CONDUCTIVITY OF A RECTANGULAR LINE WITH SPECULAR TOP AND BOTTOM

QUESTION

A long single-crystal metal line has width w and height h. It is etched from a smooth film, so its top and bottom are taken to reflect electrons perfectly specularly. Its two sidewalls have specularity p, with 0 ≤ p ≤ 1. Show by two methods that the Boltzmann conductivity of the line is independent of h and equals the Fuchs-Sondheimer conductivity of a film of thickness w whose two faces have specularity p. Evaluate it for a model metal line of width 10 nm.

CONVENTIONS AND COMMON PREMISES

The x axis runs along the line. The sidewalls are at y = 0 and y = w, the bottom at z = 0 and the top at z = h. A weak, steady, uniform field E points along x. The electron charge is −e, with e > 0.

The electrons form a degenerate gas with a spherical Fermi surface and Fermi speed v_F. Scattering inside the metal is uniform and isotropic, with relaxation time τ. The mean free path is λ = v_F τ, and σ₀ is the bulk conductivity. There are no grain boundaries.

At a sidewall a fraction p of the electrons is reflected like light from a mirror: v_y changes sign, while v_x and v_z stay. The remaining fraction 1 − p is spread evenly over the outgoing states of the same energy. At the top and bottom every electron is mirrored: v_z changes sign, while v_x and v_y stay.

The comparison film fills 0 < y < w and is unlimited in x and z. It has the same electron gas, the same τ and the same p, and its field also lies along x. Its thickness direction is therefore the width direction of the line.

These abbreviations are used:

  n = v/v_F (unit vector of the direction of motion)
  u = |n_y|
  κ = w/λ
  a = w/(|v_y| τ) = κ/u

The sign ⟨…⟩ denotes the average over all directions n. The conductivity σ of the line is the current density, averaged over the cross-section, divided by E.

SOLUTION A: BOLTZMANN EQUATION WITH BOUNDARY CONDITIONS

Step A1. The equation.

Write the occupation as f = f₀(ε) + g, where f₀ is the Fermi function and f₀′ = df₀/dε. The field exerts the force −eE along x. To first order in E, the steady state obeys

  v_y ∂g/∂y + v_z ∂g/∂z + g/τ = eE v_x f₀′.

The right side is odd in v_x, and the boundary rules treat v_x and −v_x alike. The part of g even in v_x therefore obeys equations without a source, and it carries no current along x. The odd part carries the whole current. It adds no charge density, because its sum over v_x and −v_x vanishes, so it creates no further electric field. From here on g means this odd part, written as

  g = eEτ v_x f₀′ φ,

with φ even in v_x. Insertion gives

  τ (v_y ∂φ/∂y + v_z ∂φ/∂z) + φ = 1.   (1)

In the bulk the solution is φ = 1, so φ measures the local response relative to the bulk.

Step A2. The boundary conditions.

Electrons scattered diffusely by a sidewall leave with one common value G of g at each energy. Particle conservation fixes G by the incoming flux, which is the sum of |v_y| g over incoming directions. This sum is zero because g is odd in v_x. Hence G = 0, and the mirrored fraction alone contributes:

  at y = 0, for v_y > 0: φ(v_y, v_z) = p φ(−v_y, v_z)   (2)
  at y = w, for v_y < 0: φ(v_y, v_z) = p φ(−v_y, v_z)   (3)
  at z = 0 and z = h: φ(v_y, v_z) = φ(v_y, −v_z)   (4)

Step A3. Reduction to the film.

Try a function φ(y, v_y) that depends on neither z nor v_z. Condition (4) is then satisfied identically, for every h. In equation (1) the z term drops out, leaving

  τ v_y ∂φ/∂y + φ = 1   (5)

with conditions (2) and (3). This is the problem of the comparison film, which is uniform along z. A film solution is therefore also a solution for the line.

Step A4. The solution is unique.

Let D be the difference of two square-integrable solutions of (1) to (4). It obeys equation (1) with 0 in place of 1. Multiply that equation by D, then integrate over the cross-section and over all directions at speed v_F. The derivative terms become a boundary integral:

  (τ/2) ∫dΩ ∮ds (v·N) D² + ∫dΩ ∫dy dz D² = 0,

where N is the outward normal, ds an element of the boundary line and dΩ an element of solid angle.

At the top and bottom, arriving and leaving electrons have equal D² and opposite v·N, so their contributions cancel. At a sidewall the leaving value is p times the arriving value. Each pair of directions contributes (1 − p²)|v_y| D² with the arriving D, which is not negative. Both terms of the equation are thus non-negative and add up to zero. The second term forces D = 0 almost everywhere. The line has the film solution and no other, which proves the equivalence before any integral is evaluated.

Step A5. Solving for φ.

For v_y > 0, equation (5) gives

  φ = 1 − A exp[−y/(|v_y|τ)].

The mirror operation y → w − y, v_y → −v_y leaves the problem unchanged. For v_y < 0 it follows that

  φ = 1 − A exp[−(w − y)/(|v_y|τ)].

Condition (2) at y = 0 reads 1 − A = p(1 − A e^(−a)), so

  A = (1 − p)/(1 − p e^(−a)).

Condition (3) gives the same A. The average over the width is the same for both signs of v_y:

  φ̄(u) = 1 − A (1 − e^(−a))/a
     = 1 − (1 − p)(1 − e^(−a)) / [a(1 − p e^(−a))].   (6)

Step A6. The current.

The current density is the sum of −e v_x g over all states. For a degenerate gas the factor −f₀′ selects the Fermi surface. Dividing by the bulk result, for which φ = 1, gives

  σ/σ₀ = ⟨n_x² φ̄⟩/⟨n_x²⟩ = 3⟨n_x² φ̄⟩.   (7)

Take y as the polar axis. At fixed u the azimuthal average of n_x² is (1 − u²)/2, and u is uniformly distributed between 0 and 1. Therefore

  σ/σ₀ = (3/2) ∫₀¹ (1 − u²) φ̄(u) du.

Since (3/2)∫₀¹(1 − u²)du = 1 and 1/a = u/κ, insertion of (6) gives

  σ/σ₀ = 1 − [3(1 − p)/(2κ)] ∫₀¹ (u − u³) (1 − e^(−κ/u))/(1 − p e^(−κ/u)) du.   (8)

With t = 1/u this takes the customary Fuchs-Sondheimer form

  σ/σ₀ = 1 − [3(1 − p)/(2κ)] ∫₁^∞ (t⁻³ − t⁻⁵) (1 − e^(−κt))/(1 − p e^(−κt)) dt.

The height h does not appear.

SOLUTION B: COUNTING WALL HITS ALONG ELECTRON PATHS

This solution uses no differential equation for the distribution. It follows each electron backwards to the last event that erased its memory of the field.

Step B1. Response as a memory time.

A scattering event in the metal, or a diffuse reflection at a sidewall, returns an electron to the equilibrium occupation f₀ at its energy. Consider an electron now at a given point with velocity v. If its last such event happened a time t₀ ago, the field has since done the work

  Δε = −eE v_x t₀

to first order in E. Mirror reflections at any of the four surfaces do not interrupt this gain, because they all preserve v_x. The occupation now is the average of f₀(ε − Δε), so the deviation from equilibrium is

  eE v_x f₀′ T,

where T is the mean of t₀.

Let S(t) be the probability that no memory-erasing event happened during the preceding time t. The mean of a non-negative time is the integral of its survival probability:

  T = ∫₀^∞ S(t) dt.

In the bulk S = e^(−t/τ) and T = τ. Comparing the currents gives

  σ/σ₀ = 3⟨n_x² T̄/τ⟩,   (9)

where T̄ is T averaged over a uniform distribution of positions in the cross-section.

Step B2. The top and bottom drop out.

Let M(t) be the number of sidewall hits on the mirrored backward path of duration t. Each hit preserves memory with probability p, and interior scattering spares the electron with probability e^(−t/τ). Thus

  S(t) = e^(−t/τ) p^M(t), with p⁰ = 1 also for p = 0.

A reflection at the top or bottom reverses v_z. It changes neither y nor v_y at that moment, and it erases no memory. The times of the sidewall hits are therefore fixed by the present y and v_y alone. They are the same for every z, every v_z and every h, and the same as in the comparison film. With (9), the line and the film have equal conductivity. It remains to find its value.

Step B3. Averaging over the starting point.

Unfold the zigzag motion in y into a straight line by replacing each reflection with passage into a mirror image of the metal. The sidewalls and their images are then spaced by w. During t the path covers the distance |v_y|t across them, which in units of w is

  s = |v_y|t/w = k + θ, with k a whole number and 0 ≤ θ < 1.

For a uniformly distributed starting point, a segment of this length crosses k walls with probability 1 − θ and k + 1 walls with probability θ. The average of p^M is

  (1 − θ)p^k + θp^(k+1) = p^k [1 − (1 − p)θ].   (10)

Step B4. Integrating over time.

Since t/τ = as, the averaged memory time is

  T̄/τ = a ∫₀^∞ e^(−as) p^k [1 − (1 − p)θ] ds.

Split the integral into unit intervals s = k + θ. Each interval contributes the factor (p e^(−a))^k times the same integral over θ. The geometric series sums to 1/(1 − p e^(−a)), because a > 0 and p ≤ 1. The remaining integral is

  ∫₀¹ e^(−aθ)[1 − (1 − p)θ] dθ
     = (1 − e^(−a))/a − (1 − p)[1 − (1 + a)e^(−a)]/a².

Multiply by a² and collect terms:

  a(1 − e^(−a)) − (1 − p)(1 − e^(−a)) + (1 − p)a e^(−a)
     = a(1 − p e^(−a)) − (1 − p)(1 − e^(−a)).

Division by a(1 − p e^(−a)) yields

  T̄/τ = 1 − (1 − p)(1 − e^(−a)) / [a(1 − p e^(−a))].   (11)

Step B5. Averaging over directions.

By symmetry about the y axis, n_x² and n_z² have the same average at fixed u. Their sum is 1 − u², so each averages to (1 − u²)/2. Equation (9) becomes

  σ/σ₀ = (3/2) ∫₀¹ (1 − u²)(T̄/τ) du.

Substituting (11) with a = κ/u gives

  σ/σ₀ = 1 − [3(1 − p)/(2κ)] ∫₀¹ (u − u³) (1 − e^(−κ/u))/(1 − p e^(−κ/u)) du,

which is the Fuchs-Sondheimer conductivity of a film of thickness w.

BOUNDS FOR CHECKING A NUMERICAL ANSWER

Put q = e^(−κ/u), so that 0 < q ≤ e^(−κ). The fraction in the integral satisfies

  1 − (1 − q)/(1 − pq) = (1 − p)q/(1 − pq) ≤ q ≤ e^(−κ) for p < 1.

It therefore lies between 1 − e^(−κ) and 1. With ∫₀¹(u − u³)du = 1/4, this gives

  1 − 3(1 − p)/(8κ) ≤ σ/σ₀ ≤ 1 − [3(1 − p)/(8κ)](1 − e^(−κ)).

For p = 1 equation (8) gives σ = σ₀ directly, and both bounds equal 1.

NUMERICAL ANSWER FOR THE MODEL LINE

The width is w = 10 nm. The assumed model parameters are λ = 8 nm, p = 0.3 and a bulk resistivity ρ₀ = 8 × 10⁻⁸ Ω m. Then κ = 1.25, and equation (8) gives

  σ/σ₀ = 0.8064.

Numerical integration of the memory time (11) gives 0.8064. The bounds are 0.7900 and 0.8502, and the value lies between them.

The width w is varied in the plot of σ/σ₀ from equation (8), with λ held at 8 nm and one curve for each of four sidewall specularities p. The conductivity rises towards the bulk value as the line widens, and at every width shown it is higher for larger p. The vertical line marks the model width of 10 nm.

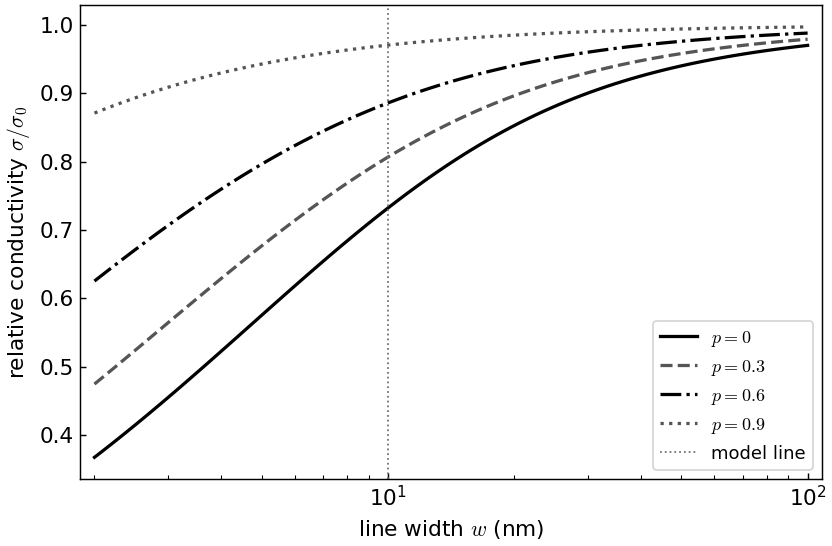

The resistivity of the model line is

  ρ = ρ₀/(σ/σ₀) = 9.92 × 10⁻⁸ Ω m.

The resistance per length is ρ/(wh). For h = 20 nm it is 0.496 Ω/nm, and for h = 40 nm it is 0.248 Ω/nm. The height changes the resistance through the cross-sectional area wh, while ρ stays the same.

WHAT EACH ROUTE ASSUMES

Both routes use the common premises: linear response, a long uniform line, a degenerate gas with a spherical Fermi surface, one relaxation time, a constant p on both sidewalls, and perfectly specular top and bottom.

Solution A assumes that the linearised Boltzmann equation holds throughout the cross-section, with interior scattering represented by −g/τ. It takes the surfaces into account through boundary conditions. Its uniqueness proof applies to square-integrable solutions. The diffuse contribution vanishes by particle conservation and the oddness of g in v_x.

Solution B assumes classical paths between events. Interior scattering occurs at random with the constant rate 1/τ, and successive sidewall hits preserve memory independently, each with probability p. Interior scattering and diffuse sidewall reflections restore the equilibrium occupation at the electron's energy. The starting points are uniformly distributed over the cross-section.

The premise of a specular top and bottom enters the two routes at different places. In A it makes condition (4) an identity for φ(y, v_y). Suppose instead that the top had specularity r < 1, with the same diffuse rule as a sidewall. Condition (4) at the top would become φ = rφ for this function. But φ > 0 inside the line, because 0 ≤ A ≤ 1 and the exponentials are below 1, so the film solution would no longer satisfy the boundary condition. In B the same change would multiply S(t) by r for each hit on the top. The number of those hits depends on z, v_z and h, so the step that removes the height from S(t) would no longer hold.